\section*{Two-tone distortion from delay mismatch in envelope elimination and restoration}

A polar amplifier splits a signal into an envelope and a phase, sends them along two paths, and multiplies them together again at the output. This guide derives the third-order intermodulation that appears when the envelope arrives late. At each line marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Let the carrier frequency be $f_c$ and let $j^2=-1$. A real signal $v(t)$ is described by its complex envelope $s(t)$ through
\begin{equation}
v(t)=\mathrm{Re}\left\{s(t)\,e^{j2\pi f_c t}\right\}.
\end{equation}
All amplitudes below are those of spectral lines of the complex envelope. A line at offset $f$ in $s(t)$ stands for the frequency $f_c+f$.

The derivation rests on four premises.
\begin{enumerate}
\item The input consists of two tones of equal amplitude, separated by the spacing $B$ and centred on $f_c$.
\item Each path carries its waveform without filtering, and the amplitude code of the digital amplifier is treated as a continuous function of time.
\item The output stage forms the product of the envelope and the phase-modulated carrier, with constant gain. This gain is set to one, since it cancels in every ratio.
\item The envelope lags the phase path by a constant time $d$, with $0<d<1/B$. Time is counted so that the phase path has zero delay.
\end{enumerate}

With peak envelope $A$, the two-tone input is
\begin{equation}
s(t)=A\cos(\pi B t)=\frac{A}{2}\,e^{j\pi Bt}+\frac{A}{2}\,e^{-j\pi Bt}.
\end{equation}
The lines lie at offsets $\pm B/2$, so their spacing is $B$, and each has amplitude $A/2$.

\subsection*{2. Split the signal and delay one part}

\textbf{Predict:} $s(t)$ is real but changes sign. What does its phase do?

The phase takes the two values $0$ and $\pi$, and it jumps whenever the cosine passes through zero. The phase factor is therefore a sign function:
\begin{equation}
s(t)=A\,\left|\cos(\pi Bt)\right|\,\mathrm{sgn}\left[\cos(\pi Bt)\right].
\end{equation}
Introduce the dimensionless time and delay
\begin{equation}
\theta=\pi Bt,\qquad \delta=\pi Bd,\qquad 0<\delta<\pi .
\end{equation}
Delaying the envelope alone gives the output complex envelope $A\,y(\theta)$ with
\begin{equation}
y(\theta)=\left|\cos(\theta-\delta)\right|\,\mathrm{sgn}(\cos\theta).
\end{equation}
For $\delta=0$ this returns $\cos\theta$, which contains the two tones and nothing else.

\subsection*{3. Find where the output is wrong}

A pure delay of the whole signal would give $\cos(\theta-\delta)$, which is free of distortion. Compare $y$ with this delayed signal and call the difference $e(\theta)$:
\begin{equation}
y(\theta)=\cos(\theta-\delta)+e(\theta).
\end{equation}

\textbf{Predict:} in which part of the half period $\pi/2<\theta<3\pi/2$ does $e$ differ from zero?

Throughout this half period $\mathrm{sgn}(\cos\theta)=-1$. The delayed cosine is still positive for $\pi/2<\theta<\pi/2+\delta$ and is negative after that. In the later part, $y=-|\cos(\theta-\delta)|=\cos(\theta-\delta)$, so $e=0$. In the first part, $y=-\cos(\theta-\delta)$, so $e=-2\cos(\theta-\delta)$. The error is confined to a window of width $\delta$ that follows the phase jump. With $\theta=\pi/2+u$,
\begin{equation}
e=-2\sin(\delta-u),\qquad 0<u<\delta .
\end{equation}

\textbf{Predict:} for small $\delta$, does the area of this error pulse grow as $\delta$ or as $\delta^2$?

The pulse starts at height $-2\sin\delta$ and falls to zero across a width $\delta$. Both height and width are proportional to $\delta$ at leading order, so the area is quadratic:
\begin{equation}
\int_0^\delta\left[-2\sin(\delta-u)\right]du=-2(1-\cos\delta)\simeq-\delta^2 .
\end{equation}
Here and below, $\simeq$ means that the ratio of the two sides tends to one as $\delta\to0$.

\subsection*{4. Set up the spectral lines}

Since $y$ has period $2\pi$ in $\theta$, write
\begin{equation}
y(\theta)=\sum_n c_n e^{jn\theta},\qquad
c_n=\frac{1}{2\pi}\int_{\pi/2}^{5\pi/2}y(\theta)\,e^{-jn\theta}\,d\theta .
\end{equation}
Because $n\theta=2\pi(nB/2)t$, the coefficient $c_n$ belongs to the offset $nB/2$. The wanted tones are $n=\pm1$. The third-order products $2f_2-f_1$ and $2f_1-f_2$ of tones at $f_1=f_c-B/2$ and $f_2=f_c+B/2$ lie at $f_c\pm3B/2$, so they are $n=\pm3$.

\textbf{Predict:} what happens to $y$ when $\theta$ increases by $\pi$, and what does this imply for even $n$?

The absolute value is unchanged and the sign function reverses, so $y(\theta+\pi)=-y(\theta)$. The second half period then contributes $-(-1)^n$ times the first. Even coefficients vanish, and for odd $n$
\begin{equation}
c_n=\frac{1}{\pi}\int_{\pi/2}^{3\pi/2}y(\theta)\,e^{-jn\theta}\,d\theta .
\end{equation}

The distortion-free part is $\cos(\theta-\delta)=\frac12e^{-j\delta}e^{j\theta}+\frac12e^{j\delta}e^{-j\theta}$. It contributes $e^{-j\delta}/2$ to $c_1$ and nothing to $c_3$. The error contributes, for every odd $n$,
\begin{equation}
e_n=-\frac{2}{\pi}\,e^{-jn\pi/2}K_n,\qquad
K_n=\int_0^\delta\sin(\delta-u)\,e^{-jnu}\,du .
\end{equation}

\subsection*{5. Evaluate the third-order line}

For $n=3$, write the sine as exponentials:
\begin{equation}
K_3=\frac{1}{2j}\left[e^{j\delta}\int_0^\delta e^{-4ju}\,du-e^{-j\delta}\int_0^\delta e^{-2ju}\,du\right].
\end{equation}
The two integrals are $(1-e^{-4j\delta})/(4j)$ and $(1-e^{-2j\delta})/(2j)$. Inserting them and using $(2j)(4j)=-8$ gives
\begin{equation}
K_3=-\frac18\left[e^{j\delta}-e^{-3j\delta}-2e^{-j\delta}+2e^{-3j\delta}\right]
=-\frac{e^{-j\delta}}{8}\left[e^{2j\delta}-2+e^{-2j\delta}\right].
\end{equation}

\textbf{Predict:} the last bracket is a perfect square. Of what?

It is $(e^{j\delta}-e^{-j\delta})^2=(2j\sin\delta)^2=-4\sin^2\delta$. Hence
\begin{equation}
K_3=\frac12\,e^{-j\delta}\sin^2\delta .
\end{equation}
With $e^{-j3\pi/2}=j$, the third-order coefficient is
\begin{equation}
c_3=-\frac{j}{\pi}\,e^{-j\delta}\sin^2\delta,\qquad
|c_3|=\frac{\sin^2\delta}{\pi}.
\end{equation}

\subsection*{6. Evaluate the wanted tone}

The error window also touches the wanted tones. For $n=1$,
\begin{equation}
K_1=\frac{1}{2j}\left[e^{j\delta}\int_0^\delta e^{-2ju}\,du-e^{-j\delta}\int_0^\delta du\right]
=\frac{\sin\delta-\delta e^{-j\delta}}{2j},
\end{equation}
where $e^{j\delta}(1-e^{-2j\delta})/(2j)=\sin\delta$ was used. Since $e^{-j\pi/2}=-j$, the prefactor of $K_1$ is $2j/\pi$, and
\begin{equation}
c_1=\frac{e^{-j\delta}}{2}+\frac{\sin\delta-\delta e^{-j\delta}}{\pi}
=\left(\frac12-\frac{\delta}{\pi}\right)e^{-j\delta}+\frac{\sin\delta}{\pi}.
\end{equation}
Taking the squared magnitude gives
\begin{equation}
|c_1|^2=\left(\frac12-\frac{\delta}{\pi}\right)^2
+\frac{2}{\pi}\left(\frac12-\frac{\delta}{\pi}\right)\sin\delta\cos\delta
+\frac{\sin^2\delta}{\pi^2}.
\end{equation}
This does not vanish for $0<\delta<\pi$: the imaginary part of $c_1$ is zero there only at $\delta=\pi/2$, where $c_1=1/\pi$.

\subsection*{7. Form the ratio}

Let $R_3$ be the amplitude of one third-order product divided by that of one output tone. Because $y$ is real, $c_{-n}=c_n^*$, so the upper and lower sides have the same ratio:
\begin{equation}
R_3=\frac{|c_3|}{|c_1|}=\frac{\sin^2\delta}{\pi\,|c_1|}.
\end{equation}

\textbf{Predict:} what remains when $\delta$ is small?

As $\delta\to0$, $\sin^2\delta\simeq\delta^2$ and $|c_1|\to1/2$. Therefore
\begin{equation}
R_3\simeq\frac{2\delta^2}{\pi}=\frac{2(\pi Bd)^2}{\pi},
\end{equation}
and the result is
\begin{equation}
\boxed{R_3\simeq2\pi\,(Bd)^2}\qquad (Bd\to0).
\end{equation}
In decibels relative to each tone, the level is $20\log_{10}R_3$, because $R_3$ is an amplitude ratio. In the small-delay law, doubling either $B$ or $d$ multiplies $R_3$ by four and raises the level by 12.0 dB. Solving the law for the delay gives the mismatch that produces a chosen ratio:
\begin{equation}
d\simeq\frac1B\sqrt{\frac{R_3}{2\pi}} .
\end{equation}

\subsection*{8. Two checks on your understanding}

\textbf{Predict:} does the ratio change if the phase lags the envelope by $d$ instead?

The output is then $|\cos\theta|\,\mathrm{sgn}[\cos(\theta-\delta)]$. Put $\theta=\delta-\varphi$. Since cosine is even, this becomes $|\cos(\varphi-\delta)|\,\mathrm{sgn}(\cos\varphi)$, which is $y(\varphi)$. A shift and a reversal of time leave the magnitudes of the lines of a real waveform unchanged, so $R_3$ is the same.

\textbf{Predict:} is the fifth-order product of higher order in the delay?

Set $u=\delta w$ in $K_n$ and divide by $\delta^2$:
\begin{equation}
\frac{K_n}{\delta^2}=\int_0^1\frac{\sin[\delta(1-w)]}{\delta}\,e^{-jn\delta w}\,dw
\;\longrightarrow\;\int_0^1(1-w)\,dw=\frac12 .
\end{equation}
The limit may be taken inside because, for fixed $n$, the integrand converges uniformly on $0\le w\le1$. Thus $|c_n|\simeq\delta^2/\pi$ for every fixed odd $n$ with $|n|\ge3$. The fifth-order product has the same leading amplitude as the third-order one. The narrow error pulse acts on these lines through its area.

\subsection*{9. Numerical illustration: a Wi-Fi digital polar amplifier}

Take a tone spacing of $B=$ 40 MHz and an assumed envelope lag of $d=$ 1 ns in a model amplifier that obeys the four premises.

\textbf{Predict:} estimate $Bd$ first, then square it and multiply by $2\pi$.

The product is $Bd=$ 0.0400, which corresponds to $\delta=$ 0.126 rad. The small-delay law gives
\begin{equation}
R_3\simeq2\pi(Bd)^2,
\end{equation}
with the value 1.01\% of the amplitude of each tone. Each third-order product therefore lies 40.0 dB below each tone. The closed expression $\sin^2\delta/(\pi|c_1|)$ gives 1.00\%, and the small-delay law exceeds it by 0.45\% of its value.

The small-delay law is compared here with the closed expression for $R_3$, as the envelope lag $d$ grows from zero to $1/(2B)$ at the fixed tone spacing $B=$ 40 MHz. The two curves nearly coincide at short lags, and the law then rises further and further above the closed expression.

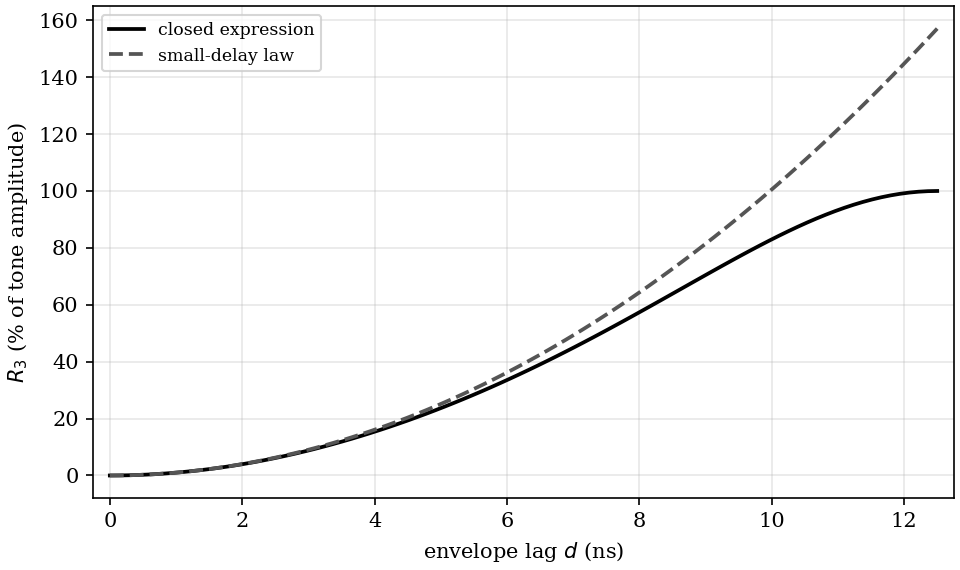

